Dear colleague,

A torque-free gyroscope with its spin in the plane of the orbit, carried once round a circle at constant speed $v$, has its spin axis turned backwards, against the sense of the orbit, by $2\pi(\gamma-1)$, where $\gamma=(1-v^2/c^2)^{-1/2}$. Below I derive this angle and the rotation rate behind it, show that the angle is an area in velocity space, and evaluate both for a gyroscope on the rim of a pump rotor.

## Premises and conventions

1. Spacetime is flat and the laboratory is an inertial frame with right-handed axes. The metric has signature $(+,-,-,-)$.
2. The gyroscope is small enough to be described by one worldline, with velocity $\mathbf v(t)$, $|\mathbf v|<c$, and acceleration $\mathbf a=d\mathbf v/dt$. Here $t$ is laboratory time and $\tau$ is the gyroscope's proper time, with $dt=\gamma\,d\tau$. A dot means $d/d\tau$.
3. The spin is a four-vector $S^\mu=(S^0,\mathbf S)$ with no time component in the instantaneous rest frame.
4. The support pushes through the centre of mass. In the instantaneous rest frame there is no torque, so the spatial part of $dS^\mu/d\tau$ vanishes there.

I use the dimensionless four-velocity
$$U^\mu=(\gamma,\mathbf U),\qquad \mathbf U=\gamma\boldsymbol\beta,\qquad \boldsymbol\beta=\mathbf v/c .$$
It satisfies $U_\mu U^\mu=1$, which gives two relations needed later:
$$\mathbf U^2=\gamma^2-1,\qquad \mathbf U\cdot\dot{\mathbf U}=\gamma\dot\gamma. \tag{1}$$

Premise 4 matters for the rotor. A line scratched into the metal is forced round with the rotor; the gyroscope is not. The axes whose rotation I compute are those marked by three torque-free gyroscopes with mutually perpendicular spins.

## Transport of the spin

In the instantaneous rest frame $U^\mu=(1,\mathbf 0)$. By premise 4, $\dot S^\mu$ has at most a time component there, so it is proportional to $U^\mu$. Proportionality of four-vectors holds in every inertial frame:
$$\dot S^\mu=k\,U^\mu .$$
Premise 3 reads $S_\mu U^\mu=0$. Differentiating it gives $k\,U_\mu U^\mu+S_\mu\dot U^\mu=0$, hence
$$k=-S_\mu\dot U^\mu=\mathbf S\cdot\dot{\mathbf U}-S^0\dot\gamma. \tag{2}$$

## The spin referred to laboratory axes

To compare directions at different times, I carry the laboratory axes into the rest frame by a pure boost, that is, a Lorentz transformation along $\mathbf v$ without any rotation. Let $\mathbf s$ be the spin's components on these boosted axes. Its rotation is what "rotation in the laboratory" means in this letter.

A boost multiplies the component along $\mathbf v$ by $\gamma$, leaves the perpendicular components alone, and produces the time component $\gamma\boldsymbol\beta\cdot\mathbf s$. With $\mathbf n$ the unit vector along $\mathbf v$,
$$S^0=\mathbf U\cdot\mathbf s,\qquad \mathbf S=\mathbf s+(\gamma-1)\,\mathbf n(\mathbf n\cdot\mathbf s).$$
Since $\mathbf U=\sqrt{\gamma^2-1}\,\mathbf n$ and $(\gamma-1)/(\gamma^2-1)=1/(\gamma+1)$, this becomes
$$\mathbf S=\mathbf s+\frac{(\mathbf U\cdot\mathbf s)\,\mathbf U}{1+\gamma},\qquad\text{so}\qquad \mathbf s=\mathbf S-\frac{S^0\,\mathbf U}{1+\gamma}. \tag{3}$$
The form (3) also covers $\mathbf v=0$, where $\mathbf S=\mathbf s$.

## The rotation rate

Differentiate the second form in (3), inserting $\dot{\mathbf S}=k\mathbf U$ and $\dot S^0=k\gamma$:
$$\dot{\mathbf s}=k\mathbf U-\frac{k\gamma\,\mathbf U}{1+\gamma}-\frac{S^0\dot{\mathbf U}}{1+\gamma}+\frac{S^0\dot\gamma\,\mathbf U}{(1+\gamma)^2}.$$
The first two terms combine to $k\mathbf U/(1+\gamma)$, so
$$\dot{\mathbf s}=\frac{1}{1+\gamma}\left[k\,\mathbf U-S^0\dot{\mathbf U}+\frac{S^0\dot\gamma}{1+\gamma}\,\mathbf U\right]. \tag{4}$$

Now express $k$ through $\mathbf s$. Equations (2), (3) and (1) give
$$k=\mathbf s\cdot\dot{\mathbf U}+\frac{(\mathbf U\cdot\mathbf s)\gamma\dot\gamma}{1+\gamma}-(\mathbf U\cdot\mathbf s)\dot\gamma
=\mathbf s\cdot\dot{\mathbf U}-\frac{(\mathbf U\cdot\mathbf s)\dot\gamma}{1+\gamma}.$$
With $S^0=\mathbf U\cdot\mathbf s$, the last term of $k$ cancels the last term in the bracket of (4). What remains is
$$\dot{\mathbf s}=\frac{(\mathbf s\cdot\dot{\mathbf U})\,\mathbf U-(\mathbf s\cdot\mathbf U)\,\dot{\mathbf U}}{1+\gamma}
=\frac{\dot{\mathbf U}\times\mathbf U}{1+\gamma}\times\mathbf s ,$$
where the last step is the vector identity $(\mathbf A\times\mathbf B)\times\mathbf s=\mathbf B(\mathbf A\cdot\mathbf s)-\mathbf A(\mathbf B\cdot\mathbf s)$.

Dividing by $\gamma$ converts the rate to laboratory time:
$$\frac{d\mathbf s}{dt}=\boldsymbol\omega_T\times\mathbf s,\qquad
\boldsymbol\omega_T=\frac{1}{1+\gamma}\,\frac{d\mathbf U}{dt}\times\mathbf U. \tag{5}$$
Finally, $d\mathbf U/dt=\gamma\,d\boldsymbol\beta/dt+(d\gamma/dt)\boldsymbol\beta$. The second part is parallel to $\mathbf U$ and drops out of the cross product. Therefore
$$\boxed{\;\boldsymbol\omega_T=\frac{\gamma^2}{\gamma+1}\,\frac{\mathbf a\times\mathbf v}{c^2}\;} \tag{6}$$

This is the Thomas precession frequency. The same $\boldsymbol\omega_T$ acts on every spin direction, so the three gyroscopes turn together as a rigid set of axes. If $\mathbf a$ is parallel to $\mathbf v$, the rate is zero: speeding up along a straight line turns nothing.

## One revolution on a circle

Let the gyroscope run counterclockwise in the $xy$ plane at radius $r$ with constant angular velocity $\Omega=v/r>0$. With radial and tangential unit vectors $\hat{\mathbf r}$ and $\hat{\boldsymbol\varphi}$,
$$\mathbf v=r\Omega\,\hat{\boldsymbol\varphi},\qquad \mathbf a=-r\Omega^2\,\hat{\mathbf r},\qquad
\mathbf a\times\mathbf v=-r^2\Omega^3\,\hat{\mathbf z}=-v^2\Omega\,\hat{\mathbf z}.$$
By (1), $\gamma^2v^2/c^2=\gamma^2-1=(\gamma-1)(\gamma+1)$. Equation (6) becomes
$$\boldsymbol\omega_T=-(\gamma-1)\,\Omega\,\hat{\mathbf z}. \tag{7}$$
The minus sign says that the axes turn clockwise while the orbit runs counterclockwise. The rate is constant, and one revolution takes the laboratory time $2\pi/\Omega$. The signed angle per revolution is
$$\boxed{\;\Theta=-2\pi(\gamma-1)\;} \tag{8}$$

After a full revolution the velocity has its initial value, so the boost in (3) is the same at both ends. The initial and final $\mathbf s$ are then components in rest frames with the same velocity and the same axes. The angle (8) therefore compares two directions in one inertial frame.

The backward angle per revolution first follows the low-speed form $\pi v^2/c^2$, then rises ever more steeply above it and reaches a full turn at $\gamma=2$, where $v/c=$ 0.866. The curves show $|\Theta|$ from (8) and this form, which comes from $\gamma-1\approx v^2/(2c^2)$, against $v/c$; they hold for any orbit radius.

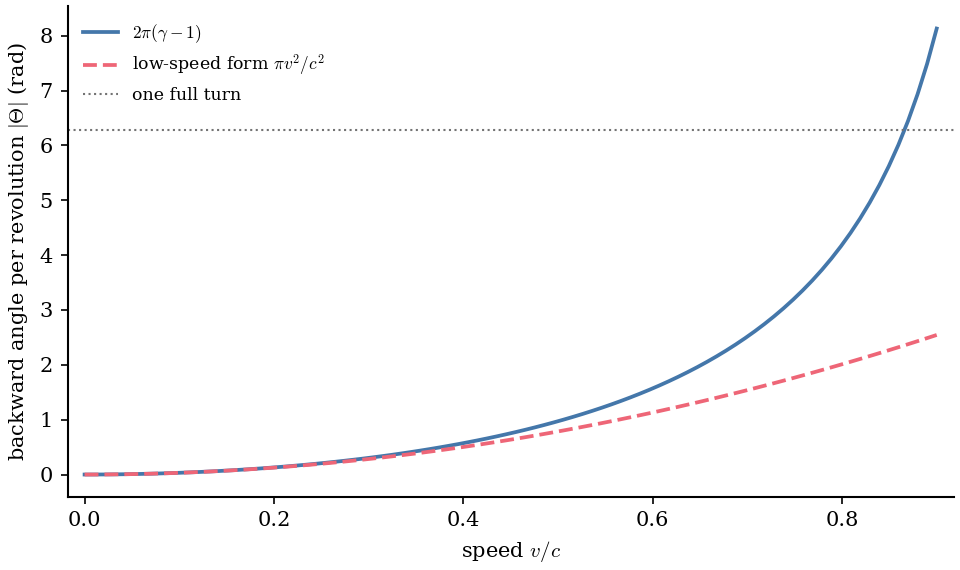

## A check by a second route

You can reach (8) without differentiating the boost. On the circle $\dot\gamma=0$, and $\dot{\mathbf U}=-\gamma^2\beta\Omega\,\hat{\mathbf r}$ with $\beta=v/c$. Equation (2) gives $k=-\gamma^2\beta\Omega\,S_r$, so the transport law in laboratory time is
$$\frac{d\mathbf S}{dt}=\frac{k\mathbf U}{\gamma}=-\gamma^2\beta^2\Omega\,S_r\,\hat{\boldsymbol\varphi}.$$
The unit vectors themselves turn: $d\hat{\mathbf r}/dt=\Omega\hat{\boldsymbol\varphi}$ and $d\hat{\boldsymbol\varphi}/dt=-\Omega\hat{\mathbf r}$. The components $S_r=\mathbf S\cdot\hat{\mathbf r}$ and $S_\varphi=\mathbf S\cdot\hat{\boldsymbol\varphi}$ thus obey
$$\frac{dS_r}{dt}=\Omega S_\varphi,\qquad
\frac{dS_\varphi}{dt}=-(1+\gamma^2\beta^2)\Omega S_r=-\gamma^2\Omega S_r. \tag{9}$$
For a spin of magnitude $s$ that starts along $\hat{\mathbf r}$, the solution is
$$S_r=s\cos(\gamma\Omega t),\qquad S_\varphi=-\gamma s\sin(\gamma\Omega t).$$
The boost stretches the tangential component by $\gamma$, so the rest-frame components are $s_r=S_r$ and $s_\varphi=S_\varphi/\gamma=-s\sin(\gamma\Omega t)$. Relative to the radial direction the spin turns by $-\gamma\Omega t$. The radial direction itself has turned by $+\Omega t$. The sum is $-(\gamma-1)\Omega t$, in agreement with (7).

## The angle as an area in velocity space

Each velocity corresponds to a point $(\gamma,\mathbf U)$ on the hyperboloid $\gamma^2-\mathbf U^2=1$. The distance between neighbouring points is defined by
$$d\ell^2=-dU_\mu dU^\mu=|d\mathbf U|^2-d\gamma^2 .$$
This is Lorentz invariant. In the rest frame of one of the two velocities, $d\gamma=0$ to first order and $d\ell$ is their relative speed divided by $c$.

For planar motion, write $\mathbf U=\sinh\rho\,(\cos\varphi,\sin\varphi)$ and $\gamma=\cosh\rho$, where $\varphi$ now denotes the direction of the velocity. Then
$$d\ell^2=d\rho^2+\sinh^2\!\rho\,d\varphi^2,\qquad dA=\sinh\rho\,d\rho\,d\varphi=\frac{dU_x\,dU_y}{\gamma}. \tag{10}$$
The last form follows from $|\mathbf U|=\sinh\rho$ and $d|\mathbf U|=\gamma\,d\rho$. This is the hyperbolic plane of curvature $-1$.

On the circular orbit the speed is constant and the velocity direction turns once. The velocity point therefore traces a circle of hyperbolic radius $\rho=\operatorname{artanh}(v/c)$, which encloses
$$A=2\pi\int_0^{\rho}\sinh\rho'\,d\rho'=2\pi(\cosh\rho-1)=2\pi(\gamma-1). \tag{11}$$
Comparison with (8) gives $\Theta=-A$.

The equality holds beyond the circle. Take any planar motion whose velocity traces a smooth simple closed loop counterclockwise in the $\mathbf U$ plane. All rotations are about $\hat{\mathbf z}$, so the angles add, and (5) gives
$$\Theta=-\oint\frac{U_x\,dU_y-U_y\,dU_x}{1+\gamma}.$$
Green's theorem turns this into an integral over the enclosed region. With $\gamma=\sqrt{1+U_x^2+U_y^2}$ and $\partial\gamma/\partial U_x=U_x/\gamma$, and likewise for $y$, the integrand is
$$\frac{\partial}{\partial U_x}\frac{U_x}{1+\gamma}+\frac{\partial}{\partial U_y}\frac{U_y}{1+\gamma}
=\frac{2}{1+\gamma}-\frac{\gamma^2-1}{\gamma(1+\gamma)^2}=\frac1\gamma .$$
By (10) this is the hyperbolic area density, so
$$\Theta=-\iint\frac{dU_x\,dU_y}{\gamma}=-A. \tag{12}$$
The loop need not be centred on zero velocity, and the speed may vary along it.

## The pump rotor

Take a model turbomolecular pump on an etch chamber, with its housing at rest in the inertial laboratory. The rotor rim moves at 500 m/s, and its radius is assumed to be 0.1 m. A small gyroscope with its spin in the plane of the orbit sits on the rim in a torque-free mount.

To evaluate the small difference $\gamma-1$ without subtracting nearly equal numbers, use (1) in the form
$$\gamma-1=\frac{\gamma^2\beta^2}{\gamma+1}.$$
The results are:

| Quantity | Value |
|---|---|
| $\beta=v/c$ | 1.67 × 10⁻⁶ |
| $\gamma-1$ | 1.39 × 10⁻¹² |
| Angular velocity $\Omega=v/r$ | 5000 rad/s |
| Centripetal acceleration $v^2/r$ | 2.50 × 10⁶ m/s² |
| Thomas rate $\lvert\boldsymbol\omega_T\rvert$ from (6) | 6.95 × 10⁻⁹ rad/s |
| Backward angle per revolution $\lvert\Theta\rvert$ | 8.74 × 10⁻¹² rad |

The angle per revolution depends on the rim speed alone, by (8). The assumed radius enters through $\Omega$ and therefore affects the rate. During 86400 s of steady running the backward angle accumulates to 6.01 × 10⁻⁴ rad. One complete backward turn of the gyroscope takes 7.19 × 10¹¹ revolutions of the rotor, or 9.04 × 10⁸ s.

In velocity space, the rim traces a circle of hyperbolic radius 1.67 × 10⁻⁶ in each revolution. Its enclosed area, from (11), is 8.74 × 10⁻¹², the same number as the backward angle in radians.